Degrees of freedom of a hydrogen–chlorine gas over solid Ge, Si and SiGe

Problem

A closed vessel held at T = 600 °C and P = 100 kPa contains 1 mol of solid Ge and is charged with 1 mol GeCl₄ and 50 mol H₂.

(a) Set up the smallest model in which Ge passes between gas and solid, and count its degrees of freedom.
(b) Find all partial pressures in closed form.
(c) Evaluate them, and compare with other feeds of the same Cl/H ratio.
(d) Replace the solid by pure Si and by the alloy Si(1−x)Ge(x).
(e) Compare with the phase rule, and extend the result to any number of gas species.

Premises and conventions

The gas is an ideal mixture in chemical equilibrium with one homogeneous, unstrained solid. The solid takes up neither H nor Cl, and its chemical potentials are taken as independent of P. A pure solid has activity 1. In formulas, P and the partial pressures p are divided by the standard pressure p° = 100 kPa; results are quoted in kPa. The symbol n denotes the amount of a species and N the amount of an element, counted as atoms. The Cl/H ratio is r = N(Cl)/N(H), with r > 0. Since all H and Cl stay in the gas, r has the same value in the equilibrium gas as in the feed.

The number of degrees of freedom F is the number of intensive variables that can be chosen independently while the phases present persist. All equilibrium constants below are assumed parameters, so the numerical results belong to the model and not to the real materials.

Solution

(a) The smallest model

Let there be S species, and let C be the rank of the formula matrix, whose columns list the atoms in each species. A reaction is a combination of columns that sums to zero, so there are S − C independent reactions. Three independently variable elements mean C = 3, and one reaction then requires S = 4: the solid and three gas species.

Take H₂, HCl, GeCl₂ and Ge(s). The columns of H₂, HCl and Ge(s) are independent, so C = 3. Feed molecules such as GeCl₄ enter as sources of atoms; part (e) adds GeCl₄ to the equilibrium gas. The one reaction and its law of mass action are

Ge(s) + 2 HCl ⇌ GeCl₂ + H₂,

K = p(GeCl₂) p(H₂)/p(HCl)².   (1)

K depends on T alone under the premises. The intensive variables are T, P and two independent mole fractions of the gas. Equation (1) is one condition on these four, so

F = 4 − 1 = 3.

(b) Closed solution

Put t = p(HCl)/p(H₂). Then p(HCl) = t p(H₂), and (1) gives p(GeCl₂) = K t² p(H₂). Counting the atoms in the gas,

r = [p(HCl) + 2 p(GeCl₂)]/[2 p(H₂) + p(HCl)] = (t + 2Kt²)/(2 + t).   (2)

This is the quadratic

2Kt² + (1 − r)t − 2r = 0.   (3)

The product of its roots is −r/K, which is negative, so a single root is positive:

t = 4r/[(1 − r) + √((1 − r)² + 16Kr)].   (4)

The partial pressures add up to P. With D = 1 + t + Kt²,

p(H₂) = P/D,   p(HCl) = Pt/D,   p(GeCl₂) = PKt²/D.   (5)

Equations (4) and (5) contain K(T), P and r and nothing else. Every choice of these three gives one state of the gas, and different choices give different states, so T, P and r serve as the three degrees of freedom. The amount of Ge in the feed does not appear, because the solid takes up any excess and supplies any deficit.

The amounts follow from the hydrogen balance N(H) = (2 + t) n(H₂):

n(HCl) = N(H) t/(2 + t),   m = n(GeCl₂) = N(H) Kt²/(2 + t).   (6)

The solid persists provided the vessel holds more than m of Ge in all.

(c) Numbers, and independence of the precursor

Assume K = K_Ge = 2 at 600 °C. The feed has N(H) = 100 mol and N(Cl) = 4 mol, so r = 0.04. Equations (4) to (6) give t = 0.06547 and

p(H₂) = 93.11 kPa,
p(HCl) = 6.10 kPa,
p(GeCl₂) = 0.798 kPa,
m = 0.415 mol.

The following three feeds, each placed over 1 mol of solid Ge, have the same N(H) and N(Cl). The solid gains the Ge of the feed minus m.

Feed A: 1 mol GeCl₄ + 50 mol H₂. The solid gains 0.585 mol.
Feed B: 2 mol GeH₄ + 4 mol HCl + 44 mol H₂. The solid gains 1.585 mol.
Feed C: 4 mol HCl + 48 mol H₂. The solid loses 0.415 mol.

All three end with the partial pressures listed above. The precursor decides how much solid grows or is etched, and it leaves the equilibrium gas unchanged.

For GeCl₄ in H₂ the feed brings N(Cl)/4 of Ge. By (2) and (6) the fraction deposited is

η = 1 − m/[N(Cl)/4] = (1 − 2Kt)/(1 + 2Kt),   (7)

which is 0.585 for feed A. It vanishes at Kt = 1/2, where (2) gives

r* = 2/(4·K + 1) = 0.222.

Since dr/dt = (2 + 8Kt + 2Kt²)/(2 + t)² is positive, the GeCl₄ feed deposits Ge for r < r* and etches it for r > r*.

The presence of the solid is needed for the result. Let feed C meet 0.2 mol of Ge, which is less than m. All of it dissolves, and the gas holds 0.2 mol GeCl₂, 3.60 mol HCl and 48.2 mol H₂. The quotient on the right of (1) is then 0.744, below K, so no solid forms again. Now p(HCl) = 6.92 kPa, although T, P and r are unchanged. With the solid gone, condition (1) drops out and F = 4, the fourth variable being the Ge/H ratio of the gas.

How much Ge must the vessel hold before the gas stops depending on the amount? The plot shows p(HCl) and p(GeCl₂) against the total N(Ge), solid included, at 600 °C and 100 kPa with N(H) = 100 mol and N(Cl) = 4 mol. Below m = 0.415 mol there is no solid, and added Ge raises p(GeCl₂) at the expense of p(HCl); above m the solid takes up the excess and both curves are flat, so feeds C, A and B, with N(Ge) = 1, 2 and 3 mol, give the same gas.

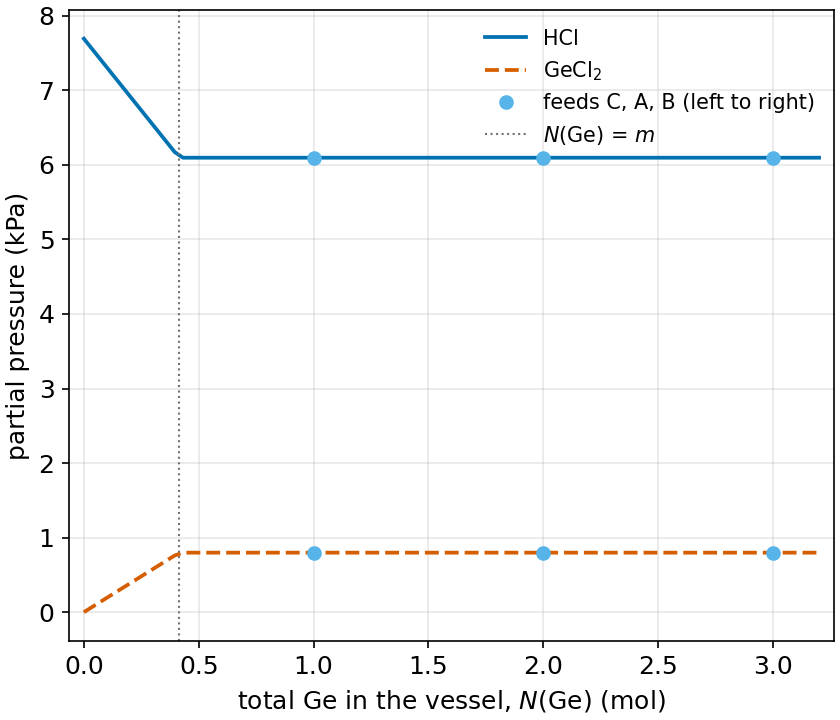

(d) Pure Si and the alloy

Over pure Si the species are H₂, HCl, SiCl₂ and Si(s). The reaction Si(s) + 2 HCl ⇌ SiCl₂ + H₂ has the same form as before, with a constant K_Si. Equations (2) to (6) therefore hold with K = K_Si and with SiCl₂ in place of GeCl₂. Again F = 3, and T, P and r fix every partial pressure.

Over the alloy both reactions run. Take the solid as an ideal solution, with activities 1 − x for Si and x for Ge, where 0 < x < 1. The two laws of mass action are

p(SiCl₂) = (1 − x) K_Si t² p(H₂),   p(GeCl₂) = x K_Ge t² p(H₂).   (8)

The intensive variables are T, P, three independent mole fractions of the gas, and x. Equations (8) are two conditions on these six, so

F = 6 − 2 = 4.

Both dichlorides carry two Cl atoms, so they enter r and P through their sum. By (8) that sum is K(x) t² p(H₂), with

K(x) = (1 − x) K_Si + x K_Ge.   (9)

Hence (4) holds with K = K(x), as do D and the expressions for p(H₂) and p(HCl) in (5). The dichloride pressures are

p(SiCl₂) = P(1 − x) K_Si t²/D,   p(GeCl₂) = P x K_Ge t²/D.   (10)

The Ge fraction among the dichlorides is

y = x K_Ge/K(x),   with   dy/dx = K_Ge K_Si/K(x)² > 0.   (11)

Different values of x thus give different gases at the same T, P and r, even if K_Si = K_Ge. The fourth degree of freedom can be taken to be x.

Assume K_Si = 5, and keep K_Ge, T, P and r as in (c). The partial pressures in kPa are:

x      p(H₂)    p(HCl)    p(SiCl₂)    p(GeCl₂)
0      93.65    5.01      1.341       0
1/4    93.54    5.22      1.092       0.146
1/2    93.42    5.46      0.798       0.319
3/4    93.28    5.75      0.442       0.531
1      93.11    6.10      0           0.798

The first row is the Si-H-Cl gas over pure Si, and the last row repeats (c).

In a closed vessel x is set by the Ge balance. Let M = N(Si) + N(Ge), and let m(x) be the total amount of dichlorides, given by (6) with K = K(x). The solid amounts to M − m, so

N(Ge) = x(M − m) + y m.   (12)

The right side runs from 0 at x = 0 to M at x = 1, with slope

(M − m) + m dy/dx + (y − x) dm/dx.

If M > m for all x, the first two terms are positive. For the third, note that y − x = x(1 − x)(K_Ge − K_Si)/K(x). By (3), a larger K at fixed r gives a smaller t, hence less HCl and a larger m = [N(Cl) − n(HCl)]/2. So y − x and dm/dx both have the sign of K_Ge − K_Si, and their product is not negative. Equation (12) then has a single root.

Consider two charges with no initial solid. Both have r = 0.04 and equal amounts of Si and Ge. The largest m is m(0) = 0.697 mol, which is below M for both.

Charge 1: 1/2 mol SiCl₄ + 1/2 mol GeCl₄ + 50 mol H₂, so M = 1 mol. Equation (12) gives x = 0.623, and p(GeCl₂) = 0.417 kPa.

Charge 2: 1 mol SiH₄ + 1 mol GeH₄ + 4 mol HCl + 44 mol H₂, so M = 2 mol. Equation (12) gives x = 0.563, and p(GeCl₂) = 0.368 kPa.

Over an alloy the feed therefore affects the gas at fixed T, P and r, and it does so through x.

(e) Comparison with the general statement

For S species distributed over Φ phases, each species being counted in one phase, the intensive variables are T, P and S − Φ mole fractions. The S − C independent reactions give as many conditions, which leaves the Gibbs phase rule

F = 2 + (S − Φ) − (S − C) = C − Φ + 2.   (13)

The number of species cancels. Si-H-Cl or Ge-H-Cl over the pure solid has C = 3 and Φ = 2, so F = 3. Si-Ge-H-Cl over the alloy has C = 4 and Φ = 2, so F = 4. The gas that has consumed its Ge has C = 3 and Φ = 1, so F = 4. These are the three counts found in the model.

The phase rule gives the number of free variables. It remains to show that r picks out a single state when more species are present. Take any finite set of gas species, each containing H or Cl, that includes H₂, HCl and at least one chloride without hydrogen. Let species i contain h_i atoms of H and c_i atoms of Cl. It can be formed from the solid, c_i molecules of HCl and (h_i − c_i)/2 molecules of H₂. With s = √p(H₂) and u = p(HCl)/√p(H₂), mass action gives

p_i = k_i s^(h_i) u^(c_i),   (14)

where k_i contains the equilibrium constant and the activities of the solid. It is fixed by T, or by T and x for an alloy, ideal or not.

The sum of the p_i increases with s. At given P there is therefore one positive s for each u between 0 and the value u_max at which the hydrogen-free species alone make up P. Write A = Σ h_i p_i and B = Σ c_i p_i, so that r = B/A. From (14),

dp_i = p_i (h_i d ln s + c_i d ln u).

At constant P the sum of these vanishes, so d ln s = −r d ln u and dp_i = p_i (c_i − r h_i) d ln u. Inserting this in d ln r = (dB − r dA)/B gives

d ln r/d ln u = (1/B) Σ p_i (c_i − r h_i)².   (15)

The right side is positive, since no term is negative and H₂ contributes 4r² p(H₂) to the sum. As u → 0, B vanishes and r → 0. As u → u_max, A vanishes and r → ∞. Each positive r thus belongs to a single u, hence to a single s and, by (14), to a single set of partial pressures.

As an example, add GeCl₄ to the gas over pure Ge through

Ge(s) + 4 HCl ⇌ GeCl₄ + 2 H₂,

with an assumed constant K₄ = 0.1. This brings one new variable and one new condition, p(GeCl₄) = K₄ t⁴ p(H₂)², so F stays 3. With K = K_Ge, the total pressure and the Cl/H ratio become

p(H₂) = 2P/[D + √(D² + 4t⁴K₄P)],

r = [t + 2Kt² + 4t⁴K₄ p(H₂)]/(2 + t).

For K₄ = 0 these reduce to (5) and (2). At the conditions of (c) they give p(GeCl₄) = 0.159 Pa, and p(HCl) is lower than in (c) by the fraction 6.7 × 10⁻⁵. The same values hold for feeds A, B and C, although B and C contain no GeCl₄.

Result: while the solid is present, the gas over pure Si or pure Ge has three degrees of freedom, and T, P and the Cl/H ratio fix every partial pressure whatever the precursor. Over Si(1−x)Ge(x) it has four, and T, P, the Cl/H ratio and x fix every partial pressure.